# Interpolating implant profiles between tabulated energies

Range tables for ion implantation are discrete, and process energies often fall between the entries. Many people expect linear interpolation of the concentration, depth by depth, to be a safe default: it keeps the dose, and it puts the mean depth midway between those of the two table entries. Both statements are true, and the profile can still be badly wrong. The case below is boron in amorphous silicon at a dose of $10^{14}\ \mathrm{cm^{-2}}$, with 100 keV wanted from entries at 50 and 150 keV. The curves are Gaussians built from the range (mean depth) and straggle (standard deviation of depth) of simulated ion trajectories; the dot comes directly from a simulation at 100 keV.

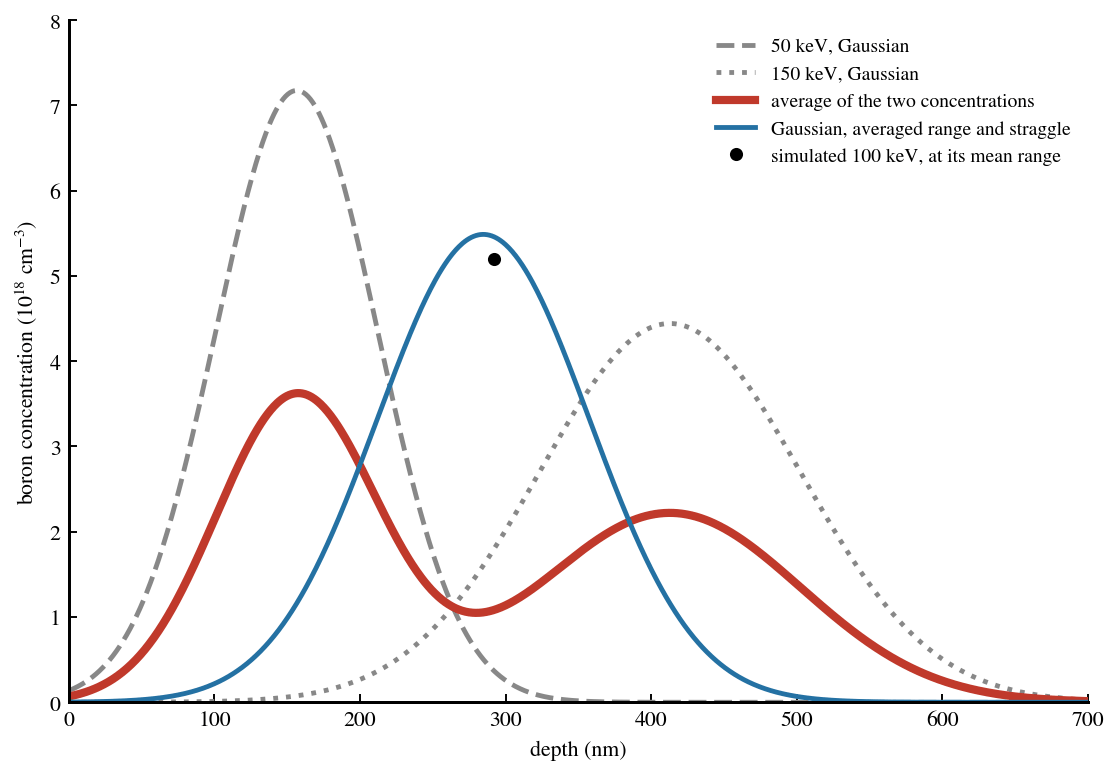

The red and blue curves carry essentially the same dose and have the same mean depth, about 285 nm. A check of those two quantities cannot tell them apart. The black dot can: compare its height with that of each curve at the same depth.

The size of the error can be estimated from the figure. Red and blue cross twice, at depths about 185 nm apart, and between the crossings blue lies above red. Treat the enclosed area as a parabolic arch: two thirds of its width times the largest vertical gap, which you can read near 285 nm. Since $10^{18}\ \mathrm{cm^{-3}}$ over 1 nm is $10^{11}\ \mathrm{cm^{-2}}$, the area comes to a little over $5\times10^{13}\ \mathrm{cm^{-2}}$. Relative to the blue profile, pointwise averaging has moved about half of the boron out of the central region, some towards the surface and some deeper.

The second moment records this displacement. Averaging two profiles whose ranges differ by $d$ adds $d^2/4$ to the mean of their variances. Here that gives a straggle of 148 nm, against 77 nm in the direct simulation. The extra width is the separation of the two table entries, counted as if it were scattering of the ions.

For a junction, the deep side matters most. In the full simulated profiles, which are skewed and end more steeply than these Gaussians, the averaged profile falls to $10^{17}\ \mathrm{cm^{-3}}$ some 120 nm deeper than the direct one. The Gaussian with interpolated range and straggle is also too deep there, but by only about 20 nm.

A finer table helps, though the disappearance of the valley is a poor sign that it is fine enough. For two equal Gaussians of straggle $s$, the valley vanishes once $d\le 2s$, yet at $d=2s$ the concentration midway between them is still 39% below that of a single Gaussian centred there. To bring this loss down to 2%, $d$ must shrink to about $0.4s$. In this model, around 100 keV, that means table energies roughly 11 keV apart.

The red curve does have a proper use. It describes a wafer given half the dose at 50 keV and half at 150 keV, provided that the boron is dilute and the first implant does not change the stopping of the second. Concentrations add when implants add. A change of energy in a single implant mainly moves and broadens one distribution, so the quantities to interpolate are its range and straggle. Where skewness matters, interpolate instead the depths that enclose equal fractions of the dose, which carries the shape of the tables along.

The stopping and scattering inputs here are rough, so process depths need calibrated tables. In crystalline silicon, channelling can add a deep tail that no two-parameter Gaussian should be trusted to describe.